# Margin comments on the friction of an electron gas

**The line commented on.** In Hartree atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$), a slow charge $Z_1$ in an electron gas of Fermi wavenumber $k_F$ loses energy at the rate

$$-\frac{dE}{dx}=\frac{2Z_1^2v}{3\pi}\left[\ln(1+x)-\frac{x}{1+x}\right],\qquad x=\pi k_F .$$

In other units $x=\pi k_Fa_0$, with $a_0$ the Bohr radius.

**Premises.**

- The projectile is a classical point charge on a straight line at constant velocity $\mathbf v$, with $v<k_F$.
- The gas is uniform, unpolarised and at zero temperature, on a rigid neutralising background.
- Its response is linear in $Z_1$ and described by a dielectric function $\varepsilon=\varepsilon_1+i\varepsilon_2$.
- $\varepsilon_2(k,\omega)$ is that of the random-phase approximation (free electrons responding to the total potential).
- $\varepsilon_1$ is replaced by its static Thomas-Fermi form $1+\kappa^2/k^2$ at every $k$.

The result is the term linear in $v$ under these premises.

## 1. At "the medium exerts a retarding force"

*Which field acts, and where does the prefactor come from?*

Fields are expanded in $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$. A charge at $\mathbf r=\mathbf vt$ contains only the frequencies $\omega=\mathbf k\cdot\mathbf v$. Poisson's equation gives the total potential; subtracting the bare Coulomb potential leaves the induced one:

$$\phi_{\rm ind}(\mathbf r,t)=\int\!\frac{d^3k}{(2\pi)^3}\,\frac{4\pi Z_1}{k^2}\left[\frac1{\varepsilon(k,\mathbf k\cdot\mathbf v)}-1\right]e^{i\mathbf k\cdot(\mathbf r-\mathbf vt)} .$$

The force along $\hat{\mathbf v}$ is $-Z_1\hat{\mathbf v}\cdot\nabla\phi_{\rm ind}$ at $\mathbf r=\mathbf vt$. The gradient supplies a factor $i\,\mathbf k\cdot\hat{\mathbf v}$, which is odd in $\mathbf k$. Since the response is real in time, $\varepsilon(k,-\omega)=\varepsilon^*(k,\omega)$, so the real part of $1/\varepsilon$ is even and integrates to zero. The imaginary part is odd and survives. With the loss function $L=\mathrm{Im}(-1/\varepsilon)$, the stopping power $S=-dE/dx$, which is minus this force, is

$$S=\frac{Z_1^2}{2\pi^2}\int d^3k\,\frac{\mathbf k\cdot\hat{\mathbf v}}{k^2}\,L(k,\mathbf k\cdot\mathbf v).$$

Now write $d^3k=2\pi k^2\,dk\,d\mu$, where $\mu$ is the cosine of the angle between $\mathbf k$ and $\mathbf v$, and $\omega=kv\mu$. Then $d\mu=d\omega/(kv)$ and $\mathbf k\cdot\hat{\mathbf v}=\omega/v$. The integrand is even in $\omega$, hence

$$S=\frac{2Z_1^2}{\pi v^2}\int_0^\infty\frac{dk}{k}\int_0^{kv}\omega\,L(k,\omega)\,d\omega. \tag{A}$$

## 2. At "for small $\omega$, $\varepsilon_2=2\omega/k^3$"

*Is this an expansion, and why does it stop at $2k_F$?*

Let $f_{\mathbf p}=1$ for $p<k_F$ and zero otherwise, and let $E_{\mathbf p}=p^2/2$. The random-phase dielectric function, with its spin factor 2, is

$$\varepsilon=1+\frac{4\pi}{k^2}\,2\!\int\!\frac{d^3p}{(2\pi)^3}\,\frac{f_{\mathbf p}-f_{\mathbf p+\mathbf k}}{E_{\mathbf p+\mathbf k}-E_{\mathbf p}-\omega-i0^+}.$$

Because $\mathrm{Im}\,(X-i0^+)^{-1}=\pi\delta(X)$,

$$\varepsilon_2=\frac1{\pi k^2}\int d^3p\,(f_{\mathbf p}-f_{\mathbf p+\mathbf k})\,\delta\!\left(\mathbf k\cdot\mathbf p+\tfrac{k^2}2-\omega\right).$$

The delta function fixes the component of $\mathbf p$ along $\mathbf k$ at $\omega/k-k/2$ and contributes $1/k$. The corresponding component of $\mathbf p+\mathbf k$ is $\omega/k+k/2$. The transverse integrals are the areas of two discs, so with $(a)_+=\max(a,0)$

$$\varepsilon_2=\frac1{k^3}\left\{\left[k_F^2-\left(\tfrac{\omega}{k}-\tfrac k2\right)^2\right]_+-\left[k_F^2-\left(\tfrac{\omega}{k}+\tfrac k2\right)^2\right]_+\right\}. \tag{B}$$

The two square brackets differ by $2\omega$. When both are non-negative, $\varepsilon_2=2\omega/k^3$ holds without expansion. In (A), $\omega/k\le v$, which gives three ranges:

- For $k\le2(k_F-v)$, $\varepsilon_2=2\omega/k^3$ at every frequency needed.
- For $k\ge2(k_F+v)$, $\varepsilon_2=0$.
- In the shell between them, $0\le\varepsilon_2\le2\omega/k^3$.

The shell has width $4v$ and closes on $k=2k_F$ as $v\to0$. The cutoff is therefore the largest momentum that can carry an electron from one point of the Fermi sphere to another.

## 3. At "with the Thomas-Fermi wavenumber $\kappa$"

*Does the screening belong to the same gas as the absorption?*

The Kramers-Kronig relation at zero frequency reads

$$\varepsilon_1(k,0)-1=\frac2\pi\int_0^\infty\frac{\varepsilon_2(k,\omega)}{\omega}\,d\omega .$$

For $k\to0$ the integrand equals $2/k^3$ up to $\omega=kk_F-k^2/2$. Above that lies an interval of width $k^2$, in which the integrand is at most $2/k^3$; its share is smaller than the main term by a factor of order $k/k_F$. Thus

$$\varepsilon_1(k,0)-1\to\frac2\pi\cdot\frac2{k^3}\cdot kk_F=\frac{4k_F}{\pi k^2},\qquad \kappa^2=\frac{4k_F}\pi .$$

The Thomas-Fermi argument gives the same value. With chemical potential $\mu_c=k_F^2/2$ and density $n=(2\mu_c)^{3/2}/(3\pi^2)$, it sets $\kappa^2=4\pi\,dn/d\mu_c=4k_F/\pi$. Keeping this long-wave form up to $k=2k_F$ is the premise called static Thomas-Fermi screening.

## 4. At "to lowest order in $v$"

*$\varepsilon_2$ can be large at small $k$. May it be dropped from the denominator of $L$?*

The loss function is $L=\varepsilon_2/(\varepsilon_1^2+\varepsilon_2^2)$. Since $\varepsilon_2\le2\omega/k^3$ and $\omega\le kv$,

$$\frac{\varepsilon_2}{\varepsilon_1}\le\frac{2v}{k^2+\kappa^2}\le\frac{2v}{\kappa^2}.$$

The bound does not depend on $k$: screening enlarges $\varepsilon_1$ just where $\varepsilon_2$ grows. Dropping $\varepsilon_2^2$ thus changes $L$ by a relative amount of at most $(2v/\kappa^2)^2$, which vanishes with $v$. Below the shell this leaves

$$L\to\frac{2\omega}{k^3}\,\frac{k^4}{(k^2+\kappa^2)^2}=\frac{2\omega k}{(k^2+\kappa^2)^2}.$$

Above the shell $L=0$, because $\varepsilon_2=0$ and $\varepsilon_1\ge1$ has no zero. Within the shell $L$ lies between zero and the expression just given. The frequency integral of that expression is

$$\int_0^{kv}\omega\,\frac{2\omega k}{(k^2+\kappa^2)^2}\,d\omega=\frac{2k^4v^3}{3(k^2+\kappa^2)^2}.$$

By (A), the shell then contributes to $S/v$ at most

$$\frac{4Z_1^2}{3\pi}\int_{\rm shell}\frac{k^3\,dk}{(k^2+\kappa^2)^2}\le\frac{4Z_1^2}{3\pi}\,\frac{4v}{2(k_F-v)},$$

where $k^3/(k^2+\kappa^2)^2\le1/k$ was used. This vanishes with $v$, so the sharp cutoff at $2k_F$ gives the correct limit:

$$\lim_{v\to0}\frac Sv=\frac{4Z_1^2}{3\pi}\int_0^{2k_F}\frac{k^3\,dk}{(k^2+\kappa^2)^2}. \tag{C}$$

## 5. At "an elementary integration gives"

*Where does $x=\pi k_F$ arise?*

Put $t=k^2/\kappa^2$, so that $k^3dk=\tfrac12\kappa^4t\,dt$. The upper limit becomes

$$x=\frac{4k_F^2}{\kappa^2}=4k_F^2\,\frac{\pi}{4k_F}=\pi k_F .$$

Splitting $t/(1+t)^2=1/(1+t)-1/(1+t)^2$ gives

$$\int_0^{2k_F}\frac{k^3\,dk}{(k^2+\kappa^2)^2}=\frac12\int_0^x\frac{t\,dt}{(1+t)^2}=\frac12\left[\ln(1+x)-\frac x{1+x}\right].$$

Inserted in (C), this is the stated result. The integrand is positive, so the force is retarding. It contains $Z_1^2$, so under these premises an antiproton and a proton of equal speed feel equal friction.

## 6. At "for example"

*Slow antiprotons in a gas of $r_s=2$.*

Take a wiring-metal film modelled as an electron gas with $r_s=2$, where $r_s$ is the radius, in units of $a_0$, of the sphere holding one electron. From $n=3/(4\pi r_s^3)=k_F^3/(3\pi^2)$,

$$k_F=\frac{(9\pi/4)^{1/3}}{r_s}=0.9596,\qquad x=3.015.$$

The bracket in the result is 0.6390. With $Z_1=-1$ the friction coefficient is $S/v=0.1356$ atomic units. At a speed of 0.1 atomic units,

$$S=0.0136\ \text{atomic units}=6.97\ \text{eV/nm}.$$

To test the low-velocity limit at this speed, (A) is integrated numerically with the full $\varepsilon_2$ of (B) and the same static $\varepsilon_1$. This gives $S/v=0.1346$ atomic units, which is 0.73 percent below the linear result. Both values belong to the model gas.

The radius $r_s$ is varied from 1 to 6 in the plot of the low-velocity friction coefficient $S/v$, with $Z_1=-1$ held fixed. The friction falls steadily as the gas becomes more dilute, and the vertical line marks the film with $r_s=2$.

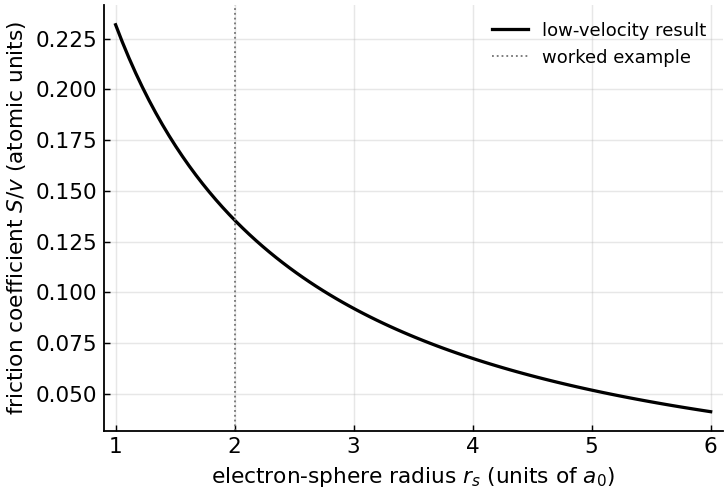

